Question: Can two induction times tell me whether my reactive film feeds itself or evaporates?

I etch silicon dioxide with HF vapour in a prehumidified chamber. Water vapour is already flowing when the HF valve opens at t = 0, and the oxide surface then carries no film. For a while nothing happens. Then the etch signal appears, which I take as the moment when the condensed reactive film reaches a critical thickness L_c.

My model for the film thickness L is

dL/dt = J + λL, L(0) = 0.

J is the supply flux, expressed as film thickness per time. λ is the autocatalytic gain (water made in the film holds more film) minus the evaporation rate constant. I know neither J nor λ. I ran two high supply settings, J₁ and J₂ = rJ₁, with everything else unchanged. The readings, with standard uncertainties:

Onset at the lower setting: t₁ = 27.7 ± 0.4 s
Onset at the higher setting: t₂ = 9.7 ± 0.1 s
Supply ratio from the flow meters: r = 2.00 ± 0.02
Film thickness at onset, read optically: L_c = 3.2 ± 0.1 nm

What are λ and J₁, and how well do I know them? I would also like to turn the supply down to 0.6 J₁. Will the etch still start?

(The readings are made up for this exercise and rounded as data would be.)

Answer:

Yes, two onset times together with the flow ratio are enough to find the sign and size of λ. Your film loses more by evaporation than it gains by autocatalysis, and at 0.6 J₁ the model says that the etch never starts. I assume that J is constant from t = 0 in each run, that λ and L_c are the same in both runs, and that the four reading errors are independent.

1. From the film equation to the onset time

Multiply the equation by e^(−λt). The left side becomes a total derivative:

d/dt [L e^(−λt)] = J e^(−λt).

Integrating from L(0) = 0 gives, for λ ≠ 0,

L(t) = (J/λ)(e^(λt) − 1).

Setting L(t_i) = L_c gives the induction time

t_i = ln(1 + λL_c/J)/λ.

For λ = 0 the film grows linearly and t_i = L_c/J.

If λ is negative, write λ = −k with k > 0. Then

L(t) = (J/k)(1 − e^(−kt)).

This rises towards J/k without reaching it at any finite time. The film therefore gets to L_c if J > kL_c, and never does if J ≤ kL_c. The threshold supply is J* = kL_c.

2. The sign of λ, before solving anything

With λ = 0 the onset times would obey t₁/t₂ = r. Your ratio is t₁/t₂ = 2.86, against r = 2.00. The difference is more than ten times its own standard uncertainty, so λ = 0 does not fit.

To see which sign does fit, put the onset condition for each run in the form

1 − e^(−kt₁) = kL_c/J₁
1 − e^(−kt₂) = kL_c/(rJ₁)

where k may for the moment have either sign. Dividing removes both L_c and J₁. With u = kt₁ and s = t₂/t₁, what remains is F(u) = 0, where

F(u) = 1 − e^(−u) − r(1 − e^(−su)).

The root u = 0 is there for any data and carries no information. For the others, look at the slope:

F′(u) = e^(−su) [e^(−(1−s)u) − rs].

Here s < 1 and rs < 1. For u < 0 the bracket is positive, so F climbs to zero at u = 0 and has no negative root. For u > 0, F first rises and then falls towards 1 − r, which is negative. So there is one positive root, and it lies on the falling part. Hence k > 0 and λ < 0: evaporation wins.

3. Solving for the parameters

F is positive at u = 1 and negative at u = 2. Bisection between these two values gives

u = kt₁ = 1.277.

You can check it by hand: 1 − e^(−u) = 0.7211, and r(1 − e^(−su)) = 0.7211.

Dividing u by t₁ gives k. The other useful quantity is

q = 1 − e^(−kt₁) = kL_c/J₁ = J*/J₁,

the threshold supply as a fraction of your lower setting. The optical thickness then sets the scale of the supply: J₁ = kL_c/q.

The best values are

k = 0.0461 per second, so λ = -0.0461 per second
q = 0.721
J₁ = 0.205 nm/s
J* = 0.148 nm/s

The onset times and the flow ratio fix k and J₁/L_c. Without the thickness reading you would not get J₁ itself. Nor can you split λ into its two parts: adding the same amount to the gain and to the evaporation rate constant leaves every onset time unchanged.

4. How the reading errors carry through

Write e₁ = e^(−kt₁) and e₂ = e^(−kt₂), and differentiate

(1 − e₁) − r(1 − e₂) = 0

with respect to everything in it:

ke₁ dt₁ + t₁e₁ dk − rke₂ dt₂ − rt₂e₂ dk − (1 − e₂) dr = 0.

Collect the dk terms and define D = rt₂e₂ − t₁e₁:

dk = [ke₁ dt₁ − rke₂ dt₂ − (1 − e₂) dr]/D.

D equals −t₁F′(u), so it is positive at the root; here D = 4.68 s. A late reading of t₁ raises k, while a late reading of t₂ or an overestimated r lowers it.

For the threshold fraction, differentiate q = 1 − e^(−kt₁):

dq = e₁(k dt₁ + t₁ dk).

For the supply, differentiate ln J₁ = ln L_c + ln k − ln q:

dJ₁/J₁ = dL_c/L_c + dk/k − dq/q.

Insert dk into dq and dJ₁ before you square anything, because k and q inherit the same timing errors. Raising one reading at a time by its standard uncertainty changes the results by these percentages:

t₁ raised: k by 2.38 %, q by 1.89 %, J₁ by 0.493 %
t₂ raised: k by −2.73 %, q by −1.35 %, J₁ by −1.38 %
r raised: k by −3.34 %, q by −1.65 %, J₁ by −1.69 %
L_c raised: k and q unchanged, J₁ by 3.12 %

The errors are independent, so the entries for each result add in quadrature:

k = 0.0461 ± 0.0023 per second
q = 0.721 ± 0.021
J₁ = 0.205 ± 0.008 nm/s

For J* = kL_c, the relative errors of k and L_c are independent and also add in quadrature:

J* = 0.148 ± 0.009 nm/s

The shared errors matter. The relative uncertainty of J₁/L_c is 2.24 %. Had you treated k and q as independent, you would have found 5.70 %. For k, the largest single contribution comes from the flow ratio, not from either clock reading.

These formulas are linear in the errors, so I tested them on an unfavourable case. Move all three readings by one standard uncertainty in the directions that lower k: t₁ down, t₂ up, r up. Solving the full equation again gives k = 0.04216 per second, and the linear formula gives 0.04220 per second. They agree to within 1 percent.

5. Will it start at the reduced supply?

No, according to this model. Etching needs J > J* = qJ₁, and your proposed fraction 0.6 lies more than three standard uncertainties below q = 0.721.

At that setting the film would level off at

L(∞) = 0.6 J₁/k = 0.6 L_c/q = 2.66 nm,

which is below the critical 3.2 nm. Waiting longer does not help.

At your two original settings the film crosses L_c at the measured onset times, whereas at 0.6 J₁ it levels off below that line. The curves show the model thickness L(t) for the three supplies, with k = 0.0461 per second and J₁ = 0.205 nm/s held fixed; past the onsets they simply continue the same film equation.

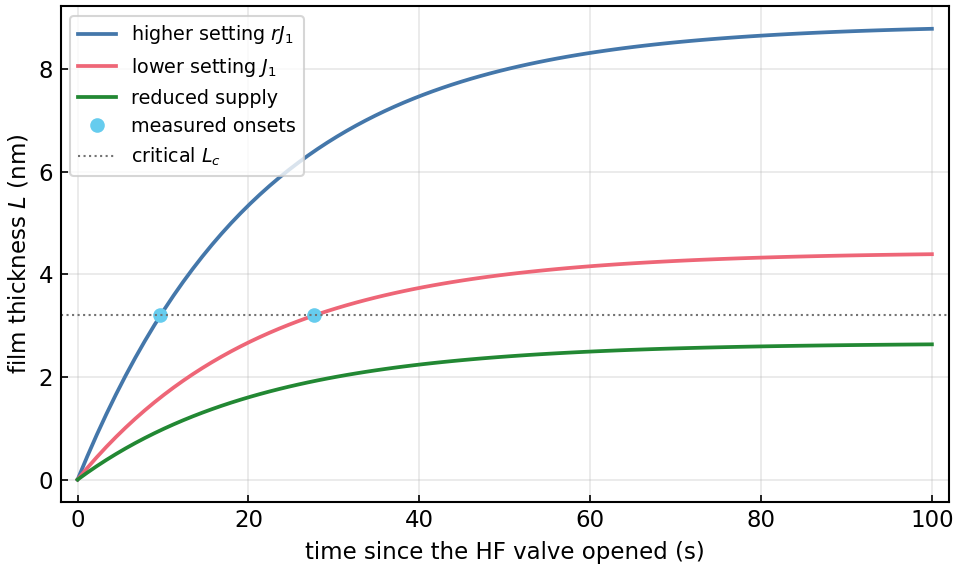

This verdict does not depend on the optical thickness reading. L_c cancels from the comparison of L(∞) with L_c, and q came from the two times and the flow ratio alone.

6. Why even higher supplies would not sharpen λ

It is tempting to repeat the experiment with both supplies turned up, since the onsets come sooner. For λ that works against you. When kt₁ and kt₂ are small, expanding the exponentials gives

r = (1 − e₁)/(1 − e₂) ≈ (t₁/t₂)[1 − k(t₁ − t₂)/2]

and therefore, to lowest order,

D ≈ kt₁(t₁ − t₂)/2.

The numerator of dk becomes kt₁(dt₁/t₁ − dt₂/t₂ − dr/r), so

dk ≈ 2(dt₁/t₁ − dt₂/t₂ − dr/r)/(t₁ − t₂).

In this limit t_i ≈ L_c/J. Multiply both supplies by m, and t₁ − t₂ shrinks by the factor m. For the same fractional reading errors, the uncertainty of k then grows by the factor m. A film that reaches L_c quickly has had little time to evaporate, and its onset time says correspondingly little about λ.